# Inferring field ratio, quintic response and polarisation error from harmonics of a bicircular drive

## Selection rule

A thin layer of fused silica, taken as isotropic, is driven at normal incidence by two circularly polarised fields of frequencies $\omega$ and $2\omega$ that rotate in opposite senses. Let $T=2\pi/\omega$, and combine the two transverse field components into $F=E_x+iE_y$. Then

$$F(t)=E_1 f(t),\qquad f(t)=e^{i\omega t}+r\,e^{-2i\omega t},\qquad r=E_2/E_1>0 .$$

A relative phase of the two colours is removed by a shift of the time origin and a rotation of the axes, so $r$ can be taken as real. A term $e^{im\omega t}$ with $m>0$ rotates with the fundamental, and one with $m<0$ rotates against it. The harmonic order is $|m|$.

The drive obeys

$$f(t+T/3)=e^{2\pi i/3}f(t).$$

Suppose that the medium is isotropic and time-invariant, and that its periodic response to a given drive is unique. The polarisation $P_x+iP_y=\sum_m p_m e^{im\omega t}$ then has the same symmetry. Comparing coefficients gives

$$p_m\left(e^{2\pi i m/3}-e^{2\pi i/3}\right)=0 ,$$

so $p_m$ vanishes unless $m=3k+1$ with integer $k$. The allowed orders are 1, 4, 7, … co-rotating and 2, 5, 8, … counter-rotating. Orders divisible by three are forbidden in both senses.

## The problem

The following readings were made for this exercise and rounded as data are. They are line intensities in a common arbitrary unit, separated by sense of rotation, with independent relative standard errors $\delta_m$.

| $m$ | Sense relative to the fundamental | $I_m$ | $\delta_m$ |
|---:|---|---:|---:|
| $+4$ | co-rotating | 1000 | 0.01 |
| $-5$ | counter-rotating | 427 | 0.01 |
| $+7$ | co-rotating | 4.87 | 0.02 |
| $-8$ | counter-rotating | 1.95 | 0.03 |
| $+3$ | co-rotating | 0.66 | 0.04 |
| $-3$ | counter-rotating | 0.037 | 0.15 |

The amplitude of the fundamental inside the layer is given as $E_1=$ 2.0 V/nm, with relative standard error 0.03.

The nonlinear polarisation is modelled as local and instantaneous:

$$P_x+iP_y=\varepsilon_0\left(\chi_3|F|^2F+\chi_5|F|^4F\right),\qquad q=\frac{\chi_5E_1^2}{\chi_3}.$$

The coefficients $\chi_3$ and $\chi_5$ are real constants. The layer is much thinner than every wavelength involved, the drive is undepleted, and all lines reach the detector with the same transmission. The radiated field is then proportional to $dP/dt$, which gives $I_m\propto m^2|c_m|^2$ with $c_m=p_m/(\varepsilon_0\chi_3E_1^3)$.

Find $r$, $q$ and $\chi_5/\chi_3$. Then decide which of the two beams has a small admixture of the wrong circular polarisation, given that one of them does, and find its size.

## Amplitudes of the allowed lines

With $\xi=e^{3i\omega t}$ the drive is $f=e^{-2i\omega t}(\xi+r)$, and its conjugate is $f^*=e^{-i\omega t}(1+r\xi)$. Hence

$$|f|^2f=e^{-5i\omega t}(\xi+r)^2(1+r\xi),\qquad |f|^4f=e^{-8i\omega t}(\xi+r)^3(1+r\xi)^2 .$$

Reading off the powers of $\xi$ gives

$$c_4=rD,\qquad c_{-5}=r^2\left[1+q(3+2r^2)\right],\qquad c_7=qr^2,\qquad c_{-8}=qr^3,$$

where $D=1+q(2+3r^2)$.

Three amplitude ratios follow from the data:

$$x=\left|\frac{c_{-8}}{c_7}\right|=\frac78\sqrt{\frac{I_{-8}}{I_7}},\qquad
v=\left|\frac{c_{-5}}{c_4}\right|=\frac45\sqrt{\frac{I_{-5}}{I_4}},\qquad
w=\left|\frac{c_7}{c_4}\right|=\frac47\sqrt{\frac{I_7}{I_4}} .$$

Their values are $x=$ 0.554, $v=$ 0.523 and $w=$ 0.0399.

The model gives $x=r$ for any nonzero $q$. Let $\sigma=\pm1$ be the sign of $c_7/c_4$, so that $qr/D=\sigma w$. Since $3+2r^2=(2+3r^2)+(1-r^2)$,

$$\frac{c_{-5}}{c_4}=r\left[1+\frac{q}{D}(1-r^2)\right]=r+\sigma w(1-r^2).$$

## Field ratio and sign

The measured $x$ places $r$ below 1. For $\sigma=+1$ the last expression is then positive. For $\sigma=-1$ a negative value $-v$ would require $wr^2+r=w-v$, which is impossible because $v>w$. Both branches therefore obey $v=r+\sigma w(1-r^2)$, and their roots below 1 are

$$r_-=\frac{\sqrt{1+4w(v+w)}-1}{2w},\qquad r_+=\frac{1-\sqrt{1-4w(v-w)}}{2w}.$$

They are $r_-=$ 0.551 and $r_+=$ 0.493. The independent line $-8$ chooses between them through $x$, once the errors are known.

Let $L_m$ be the relative deviation of $I_m$. Differentiating $v=r+\sigma w(1-r^2)$ gives

$$dr\,(1-2\sigma wr)=dv-\sigma(1-r^2)\,dw,$$

with $dv=\tfrac12v(L_{-5}-L_4)$ and $dw=\tfrac12w(L_7-L_4)$. Thus $d\ln r=R_5L_{-5}+R_7L_7+R_4L_4$, where

$$R_5=\frac{v}{2r(1-2\sigma wr)},\qquad R_7=-\frac{\sigma w(1-r^2)}{2r(1-2\sigma wr)},\qquad R_4=-R_5-R_7 .$$

Because $x$ and $r$ share the reading $I_7$, their errors are correlated. From $dx=\tfrac12x(L_{-8}-L_7)$, the variance of $x-r$ is

$$s^2=\left(\frac{x\delta_{-8}}2\right)^2+\left(\frac x2+rR_7\right)^2\delta_7^2+r^2\left(R_5^2\delta_{-5}^2+R_4^2\delta_4^2\right).$$

The difference $x-r$ amounts to 0.29 standard errors for $\sigma=-1$ and 5.8 for $\sigma=+1$. The data select $\sigma=-1$.

The amplitude ratio $|c_{-5}/c_4|$ is plotted against the field ratio $r$ for both signs $\sigma$, with $w$ held at its measured value of 0.0399. The curve for $\sigma=-1$ reaches the measured $v$ close to the vertical line $r=x$, whereas the curve for $\sigma=+1$ reaches it at a clearly smaller $r$.

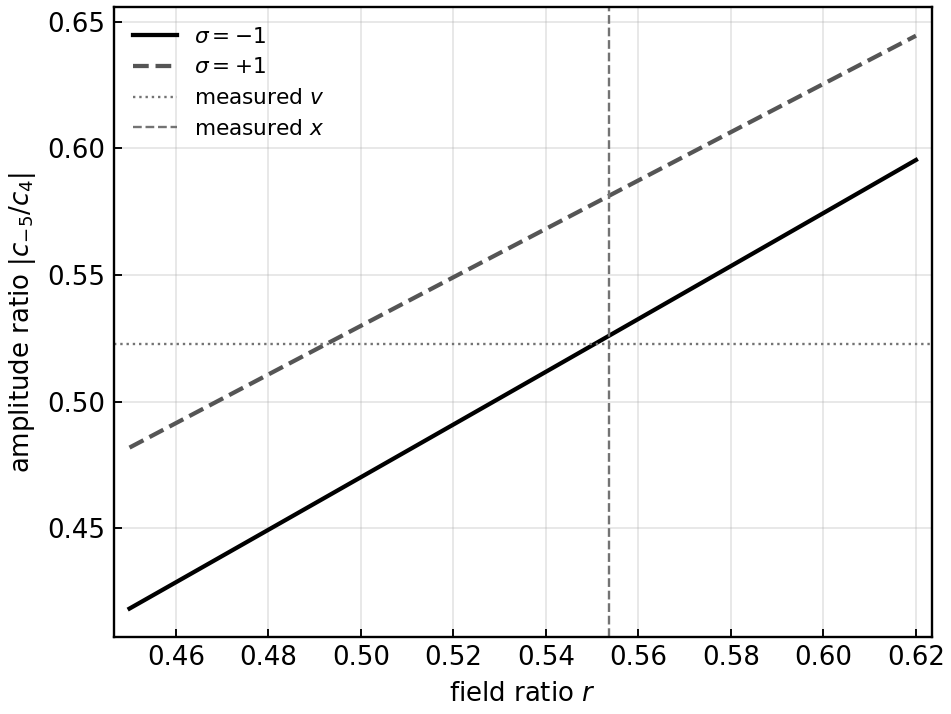

## Quintic response

Solving $qr/D=-w$ for $q$ yields

$$q=-\frac{w}{r+w(2+3r^2)} .$$

For its error, write $y=q/D$ and $a=2+3r^2$. Then $q=y/(1-ay)$ and $D=1/(1-ay)$, so $dq=D^2dy+q^2da$. Inserting $d\ln|y|=\tfrac12(L_7-L_4)-d\ln r$ and $da=6r^2\,d\ln r$ gives

$$d\ln|q|=\frac D2(L_7-L_4)-(D-6qr^2)\,d\ln r .$$

With $G=D-6qr^2$, the coefficients of the relative deviations are

$$Q_5=-GR_5,\qquad Q_7=\frac D2-GR_7,\qquad Q_4=-Q_5-Q_7 .$$

The relative variances of $r$ and $q$ are $\sum_jR_j^2\delta_j^2$ and $\sum_jQ_j^2\delta_j^2$, summed over the lines $4$, $-5$ and $7$. The results are

$$r=0.551\pm 0.0036,\qquad q=−0.0598\pm 5.3 × 10⁻⁴.$$

The largest contribution to the error of $q$ comes from line $+7$. The errors of $\ln r$ and $\ln|q|$ have the correlation coefficient $\sum_jR_jQ_j\delta_j^2$ divided by the two relative errors, which is −0.29.

From $\chi_5/\chi_3=q/E_1^2$, the relative variance of this ratio is that of $q$ plus four times that of $E_1$. Hence

$$\chi_5/\chi_3=−0.0150\pm 9.1 × 10⁻⁴\ \mathrm{nm^2/V^2}.$$

Here the field calibration contributes more to the error than $q$ does.

## What the forbidden lines reveal

An imperfect fundamental adds $\eta e^{-i\omega t}$ to $f$, and an imperfect second colour adds $\zeta e^{2i\omega t}$. Replace $f(t)$ by $e^{-2\pi i/3}f(t+T/3)$. This leaves the ideal drive unchanged and multiplies either admixture by $e^{2\pi i/3}$, while $c_m$ is multiplied by $e^{2\pi i(m-1)/3}$. On the allowed lines this factor is 1, so terms linear in $\eta$, $\zeta$ or their conjugates are excluded. The values of $r$ and $q$ found above therefore hold to first order in the admixture.

On $m=\pm3$ the factor is $e^{-2\pi i/3}$, which permits a term linear in the conjugate admixture. Expanding the polarisation for an imperfect fundamental gives

$$c_3=\eta^*K,\quad K=1+2q(1+3r^2);\qquad c_{-3}=\eta^*r^2M,\quad M=1+2q(3+r^2).$$

For an imperfect second colour the same expansion gives

$$c_3=2qr\,\zeta^*,\qquad c_{-3}=2r\,\zeta^*\left[1+3q(1+r^2)\right].$$

The ratio $I_3/I_{-3}$ does not contain the size of the admixture at this order. It is predicted to be

- $K^2/(r^4M^2)=$ 17.7 for an imperfect fundamental;
- $q^2/[1+3q(1+r^2)]^2=$ 0.0061 for an imperfect second colour.

The reading is 17.8 $\pm$ 2.8, which identifies the fundamental as the imperfect beam.

Its admixture follows from the line $+3$:

$$|\eta|=\frac43\sqrt{\frac{I_3}{I_4}}\;\frac{rD}{K}.$$

The logarithmic derivatives of $rD/K$ with respect to $r$ and $|q|$ are

$$A=1+\frac{6qr^2}{D}-\frac{12qr^2}{K},\qquad B=\frac1K-\frac1D .$$

The relative variance of $|\eta|$ is therefore

$$\frac{\delta_3^2}{4}+\sum_{j=5,7}(AR_j+BQ_j)^2\delta_j^2+\left(AR_4+BQ_4-\frac12\right)^2\delta_4^2 ,$$

where $\delta_5$ stands for $\delta_{-5}$. This gives

$$|\eta|=0.0202\pm 4.7 × 10⁻⁴.$$

The line $-3$ also has a second-order amplitude $\eta^2[1+3q(1+2r^2)]$. Relative to the first-order amplitude its magnitude is

$$\epsilon=\frac{|\eta|\,[1+3q(1+2r^2)]}{r^2M}=0.078.$$

Depending on the phase of $\eta$, this term moves the predicted ratio for an imperfect fundamental between 15.2 and 20.9. The reading lies within that interval, and the identification of the beam stands.